\section*{Lateral smoothing of pattern-induced heating}

I take a uniform solid filling \(z\ge 0\), with \(z\) pointing into the solid and \(x\) along the surface. Its conductivity \(K\), volumetric heat capacity \(C\) and diffusivity \(D=K/C\) are constants. Light is absorbed at the surface itself, no heat leaves through the surface, and nothing has melted yet. I write \(\theta\) for the temperature rise above the uniform starting temperature, so that
\begin{equation}
\frac{\partial\theta}{\partial t}=D\left(\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial z^2}\right).
\end{equation}
The pattern has period \(\Lambda\) and wavenumber \(k=2\pi/\Lambda\). By diffusion length I mean \(\ell=\sqrt{Dt}\), without a factor of 2.

\subsection*{Problem 1. One instantaneous deposit}

At \(t=0\) the surface receives the energy per area \(\varepsilon_0+\varepsilon_1\cos kx\). I want the surface temperature rise at later times.

\textbf{Solution.} I start with the uniform part. The function
\begin{equation}
G(z,t)=\frac{1}{\sqrt{\pi Dt}}\,e^{-z^2/(4Dt)}
\end{equation}
solves the one-dimensional heat equation, has zero slope at \(z=0\), and obeys \(\int_0^\infty G\,dz=1\). As \(t\to0\) it shrinks onto the surface. The uniform deposit therefore gives \(\theta=(\varepsilon_0/C)\,G\).

For the modulated part I try \(G(z,t)F(t)\cos kx\). The heat equation becomes
\begin{equation}
F\frac{\partial G}{\partial t}+G\frac{dF}{dt}=D F\frac{\partial^2G}{\partial z^2}-Dk^2FG .
\end{equation}
The terms with derivatives of \(G\) cancel, which leaves \(dF/dt=-Dk^2F\). With \(F(0)=1\) this gives \(F=e^{-Dk^2t}\). Since \(1/C=D/K\), the surface rise is
\begin{equation}
\theta(x,0,t)=\frac1K\sqrt{\frac{D}{\pi t}}\left(\varepsilon_0+\varepsilon_1e^{-Dk^2t}\cos kx\right).
\end{equation}
Both parts fade as heat sinks into the depth. The modulated part carries an additional exponential, because heat also moves sideways from the bright lines to the dark ones.

\subsection*{Problem 2. A patterned flux switched on}

From \(t=0\) on, the surface absorbs the constant flux \(q_0+q_1\cos kx\). I want the mean surface rise \(\theta_0(t)\) and the amplitude \(\theta_1(t)\) of its modulation.

\textbf{Solution.} The heat equation is linear, so I add up deposits. The energy absorbed during \(ds\), a time \(s\) before the moment of observation, contributes according to Problem 1 with \(\varepsilon_0=q_0\,ds\) and \(\varepsilon_1=q_1\,ds\). The mean part is
\begin{equation}
\theta_0(t)=\frac{q_0}{K}\int_0^t\sqrt{\frac{D}{\pi s}}\,ds=\frac{2q_0}{K}\sqrt{\frac{Dt}{\pi}} .
\end{equation}
The modulated part is
\begin{equation}
\theta_1(t)=\frac{q_1}{K}\int_0^t\sqrt{\frac{D}{\pi s}}\,e^{-Dk^2s}\,ds .
\end{equation}
I substitute \(u=k\sqrt{Ds}\), for which \(ds=2u\,du/(Dk^2)\) and \(\sqrt{D/(\pi s)}=Dk/(\sqrt\pi\,u)\). The factors of \(u\) cancel:
\begin{equation}
\theta_1(t)=\frac{q_1}{Kk}\,\frac{2}{\sqrt\pi}\int_0^{k\sqrt{Dt}}e^{-u^2}du
=\frac{q_1}{Kk}\,\mathrm{erf}\!\left(k\sqrt{Dt}\right).
\end{equation}

I check this against the full depth profile of the modulation,
\begin{equation}
\theta_1(z,t)=\frac{q_1}{2Kk}\left[e^{-kz}\,\mathrm{erfc}\!\left(\frac{z}{2\ell}-k\ell\right)-e^{kz}\,\mathrm{erfc}\!\left(\frac{z}{2\ell}+k\ell\right)\right].
\end{equation}
It satisfies \(\partial_t\theta_1=D(\partial_z^2-k^2)\theta_1\). It vanishes for \(t\to0\) at every \(z>0\), since both arguments then grow without bound. Its surface flux \(-K\partial_z\theta_1\) equals \(q_1\) at all \(t>0\). At \(z=0\) the bracket is \(\mathrm{erfc}(-k\ell)-\mathrm{erfc}(k\ell)=2\,\mathrm{erf}(k\ell)\), which returns the result above.

For \(t\to\infty\) the profile tends to \((q_1/Kk)\,e^{-kz}\). In this steady state the sideways loss, integrated over depth, is
\begin{equation}
\int_0^\infty Kk^2\,\frac{q_1}{Kk}\,e^{-kz}\,dz=q_1 ,
\end{equation}
so lateral conduction carries off the entire modulated flux. The modulation stops growing at \(q_1/(Kk)=q_1\Lambda/(2\pi K)\), whereas the mean continues to grow as \(\sqrt t\).

\subsection*{Problem 3. How much contrast survives}

The flux has the contrast \(m=q_1/q_0\), with \(0<m<1\). I want the contrast \(\theta_1/\theta_0\) of the surface temperature, and the period at which half of the flux contrast survives.

\textbf{Solution.} I set \(\kappa=k\sqrt{Dt}=2\pi\ell/\Lambda\) and divide the two results of Problem 2:
\begin{equation}
\frac{\theta_1}{\theta_0}=m\,S(\kappa),\qquad
S(\kappa)=\frac{\sqrt\pi\,\mathrm{erf}(\kappa)}{2\kappa}=\int_0^1e^{-\kappa^2v^2}dv .
\end{equation}
The integral form shows that \(S\) falls steadily from 1 towards 0 as \(\kappa\) grows. Its two ends are
\begin{equation}
S\simeq1-\frac{\kappa^2}{3}\quad(\kappa\to0),\qquad
S\simeq\frac{\sqrt\pi}{2\kappa}=\frac{\Lambda}{4\sqrt\pi\,\ell}\quad(\kappa\to\infty).
\end{equation}
A wide pattern keeps the contrast of the flux. A fine pattern retains a contrast proportional to its period.

The condition \(S(\kappa)=1/2\) has the root \(\kappa=\) 1.75. The corresponding period is
\begin{equation}
\Lambda_{1/2}=\frac{2\pi}{\kappa}\,\ell ,
\end{equation}
which is 3.59 diffusion lengths. The length to compare with \(\ell\) is thus \(1/k=\Lambda/(2\pi)\), and a period somewhat longer than \(\ell\) still loses more than half of its contrast. 

\subsection*{Problem 4. The cold line when the hot line starts to melt}

A pulse of constant flux lasts for a time \(\tau\). Melting begins at the temperature rise \(\theta_m\). I choose \(q_0\) such that the hottest line reaches \(\theta_m\) exactly at the end of the pulse. I want this \(q_0\) and the amount \(\delta\) by which the coldest line is then short of \(\theta_m\).

\textbf{Solution.} I first make sure that nothing melts earlier. From the integrals of Problem 2,
\begin{equation}
\frac{\partial\theta}{\partial t}(x,0,t)=\frac{q_0}{K}\sqrt{\frac{D}{\pi t}}\left(1+m\,e^{-Dk^2t}\cos kx\right)>0 ,
\end{equation}
because \(m<1\). Every surface point warms throughout the pulse, and the line \(x=0\) is the hottest. The solution without melting therefore holds up to \(t=\tau\).

With \(S\) taken at \(t=\tau\), the hot line has the rise \(\theta_0(1+mS)\) and the cold line \(\theta_0(1-mS)\). Setting the first equal to \(\theta_m\) gives
\begin{equation}
q_0=\frac{\sqrt\pi\,K\theta_m}{2\sqrt{D\tau}\,(1+mS)} .
\end{equation}
The shortfall of the cold line is
\begin{equation}
\delta=\theta_m-\theta_m\frac{1-mS}{1+mS}=\theta_m\,\frac{2mS}{1+mS} .
\end{equation}
Its derivative with respect to \(S\) is \(2m\theta_m/(1+mS)^2>0\), so \(\delta\) grows with the period. It tends to zero for \(\Lambda\to0\) and to \(2m\theta_m/(1+m)\) for \(\Lambda\to\infty\). I use \(\delta\) as my measure of selectivity: a large value means that melting starts on the hot lines while the cold lines are still well below the melting point.

\subsection*{Problem 5. Stripes instead of a cosine}

Stripes of width \(\Lambda/2\) alternate with open strips of the same width. The incident intensity is \(I\). The fraction \(A_h\) is absorbed on the hot strips and \(A_c<A_h\) on the cold ones, with \(A_c>0\). The stripes act on the heat flow through these fractions alone. I want the replacement for \(S\) at the strip centres.

\textbf{Solution.} I put \(x=0\) at the centre of a hot strip and write the absorbed flux as \(q_0[1+mf(x)]\), where \(f=+1\) on hot strips, \(f=-1\) on cold strips, and
\begin{equation}
q_0=\frac{A_h+A_c}{2}\,I,\qquad m=\frac{A_h-A_c}{A_h+A_c}.
\end{equation}
The cosine coefficients of \(f\) are
\begin{equation}
b_n=\frac4\Lambda\left[\int_0^{\Lambda/4}\!\cos nkx\,dx-\int_{\Lambda/4}^{\Lambda/2}\!\cos nkx\,dx\right]=\frac{4}{n\pi}\sin\frac{n\pi}{2},
\end{equation}
so the odd harmonics remain, with alternating signs. Each harmonic has the wavenumber \(nk\) and is reduced by \(S(n\kappa)\). At the hot centre I obtain \(\theta=\theta_0(1+mS_{\rm st})\) with
\begin{equation}
S_{\rm st}(\kappa)=\sum_{n\ \rm odd}b_nS(n\kappa)=\frac{2}{\sqrt\pi\,\kappa}\sum_{j=0}^{\infty}\frac{(-1)^j}{(2j+1)^2}\,\mathrm{erf}\big[(2j+1)\kappa\big].
\end{equation}
At the cold centre \(x=\Lambda/2\) every odd cosine equals \(-1\), hence \(\theta=\theta_0(1-mS_{\rm st})\).

A second route avoids the harmonics. Heat absorbed a time \(s\) ago has spread sideways with a Gaussian weight of variance \(2Ds\). The pattern it presents at the hot centre is \(f\) averaged with this weight. The sign of \(f\) changes at the distances \((2j-1)\Lambda/4\) on both sides, and the weight beyond a distance \(d\) is \(\mathrm{erfc}[d/(2\sqrt{Ds})]\). The average is therefore
\begin{equation}
f_s(0)=1+2\sum_{j=1}^{\infty}(-1)^j\,\mathrm{erfc}\!\left[\frac{(2j-1)\Lambda}{8\sqrt{Ds}}\right].
\end{equation}
With \(s=v^2t\) the deposits add up to
\begin{equation}
S_{\rm st}=\int_0^1f_{v^2t}(0)\,dv .
\end{equation}
For \(\Lambda\to\infty\) all complementary error functions vanish and \(S_{\rm st}\to1\). For \(\Lambda\to0\) all error functions in the harmonic sum tend to 1, and
\begin{equation}
S_{\rm st}\simeq\frac{2\mathcal G}{\sqrt\pi\,\kappa},\qquad \mathcal G=\sum_{j=0}^{\infty}\frac{(-1)^j}{(2j+1)^2}.
\end{equation}
The sum is \(\mathcal G=\) 0.916. Relative to a cosine of the same \(m\), fine stripes keep a contrast larger by the factor \(4\mathcal G/\pi=\) 1.17.

To reuse Problem 4 I need the hot centre to be the hottest point. The averaged pattern \(f_s(x)\) obeys \(\partial_sf_s=D\,\partial_x^2f_s\). By symmetry its slope vanishes at \(x=0\) and \(x=\Lambda/2\). Between them the slope starts as a single negative spike at \(\Lambda/4\), and by the maximum principle it never becomes positive. So \(f_s\) is largest at the hot centre and smallest at the cold centre. Since \(|f_s|\le1\) and \(m<1\), every point warms during the pulse. The formulas for \(q_0\) and \(\delta\) hold with \(S_{\rm st}\) in place of \(S\).

\subsection*{Problem 6. Nitride stripes under a nanosecond pulse}

The case I want is GaAs carrying nitride stripes with a period of 2000 nm, heated by a rectangular pulse of 25 ns. I represent it by a model semiconductor with the assumed constants \(K=\) 20 W/(m\,K), \(D=\) 0.1 cm\(^2\)/s and \(\theta_m=\) 1200 K. The absorbed fractions are assumed as well: 0.8 under the nitride and 0.6 on the open strips. The numbers below belong to this model. How far is the cold centre from melting when the hot centre reaches the melting point, and what changes for periods of 200 nm and 20000 nm?

\textbf{Solution.} The nitride-covered strips are the hot ones, and the flux contrast is \(m=\) 0.143. The diffusion length at the end of the pulse is
\begin{equation}
\ell=\sqrt{D\tau},
\end{equation}
which is 500 nm. The period of 2000 nm thus spans 4 diffusion lengths, and \(\kappa=2\pi\ell/\Lambda=\) 1.57. A cosine pattern of this period would keep the fraction \(S=\) 0.549 of its contrast. The stripes keep \(S_{\rm st}=\) 0.639 between their centres.

The mean absorbed flux that brings the hot centre to the melting point at the end of the pulse is
\begin{equation}
q_0=\frac{\sqrt\pi\,K\theta_m}{2\ell\,(1+mS_{\rm st})},
\end{equation}
or 3.90 × 10⁶ W/cm\(^2\). Multiplied by \(\tau\), it amounts to an absorbed fluence of 0.0975 J/cm\(^2\). Division by the mean absorbed fraction \((A_h+A_c)/2\) gives an incident fluence of 0.139 J/cm\(^2\).

At that moment the cold centre has risen by 999 K and is short of melting by \(\delta=\) 201 K. Without lateral conduction the shortfall would be \(2m\theta_m/(1+m)\), which is 300 K. For each of the other periods I readjust \(q_0\) so that its hot centre again reaches \(\theta_m\) at the end of the pulse:

\begin{center}
\begin{tabular}{cccc}
\(\Lambda\) (nm) & \(\kappa\) & \(S_{\rm st}\) & \(\delta\) (K)\\
\hline
200 & 15.7 & 0.0658 & 22.3\\
2000 & 1.57 & 0.639 & 201\\
20000 & 0.157 & 1.00 & 300
\end{tabular}
\end{center}

The finest stripes heat most evenly: their cold centres are closest to melting when the hot centres get there. The widest stripes show nearly the full selectivity set by the absorbed fractions. The 2000 nm stripes lie in the transition. Their period exceeds the diffusion length, and also the half-contrast period of 1800 nm for a cosine, yet lateral conduction has already removed part of their selectivity. For this model the pattern-induced modulation follows
\begin{equation}
\theta_1=\frac{q_1}{Kk}\,\mathrm{erf}\!\left(k\sqrt{D\tau}\right)
\end{equation}
harmonic by harmonic, up to the first melting.

Readjusting \(q_0\) for each period, so that the hottest line just reaches \(\theta_m\) at the end of the pulse, gives the shortfall \(\delta\) plotted here against \(\Lambda\), for the stripes and for a cosine of the same \(m\). The pulse length of 25 ns, \(D=\) 0.1 cm\(^2\)/s, \(\theta_m=\) 1200 K and \(m=\) 0.143 are held fixed. Both curves climb from near zero towards the limit without lateral conduction, and the stripes approach it at shorter periods than the cosine.

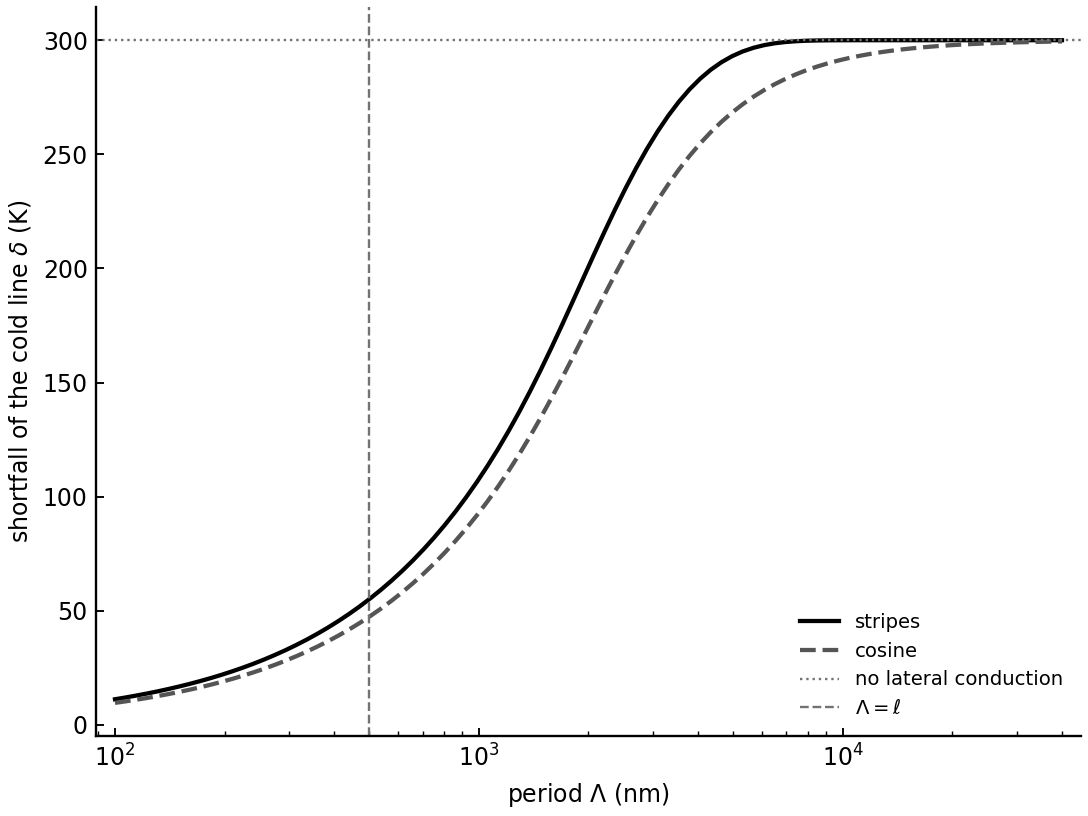

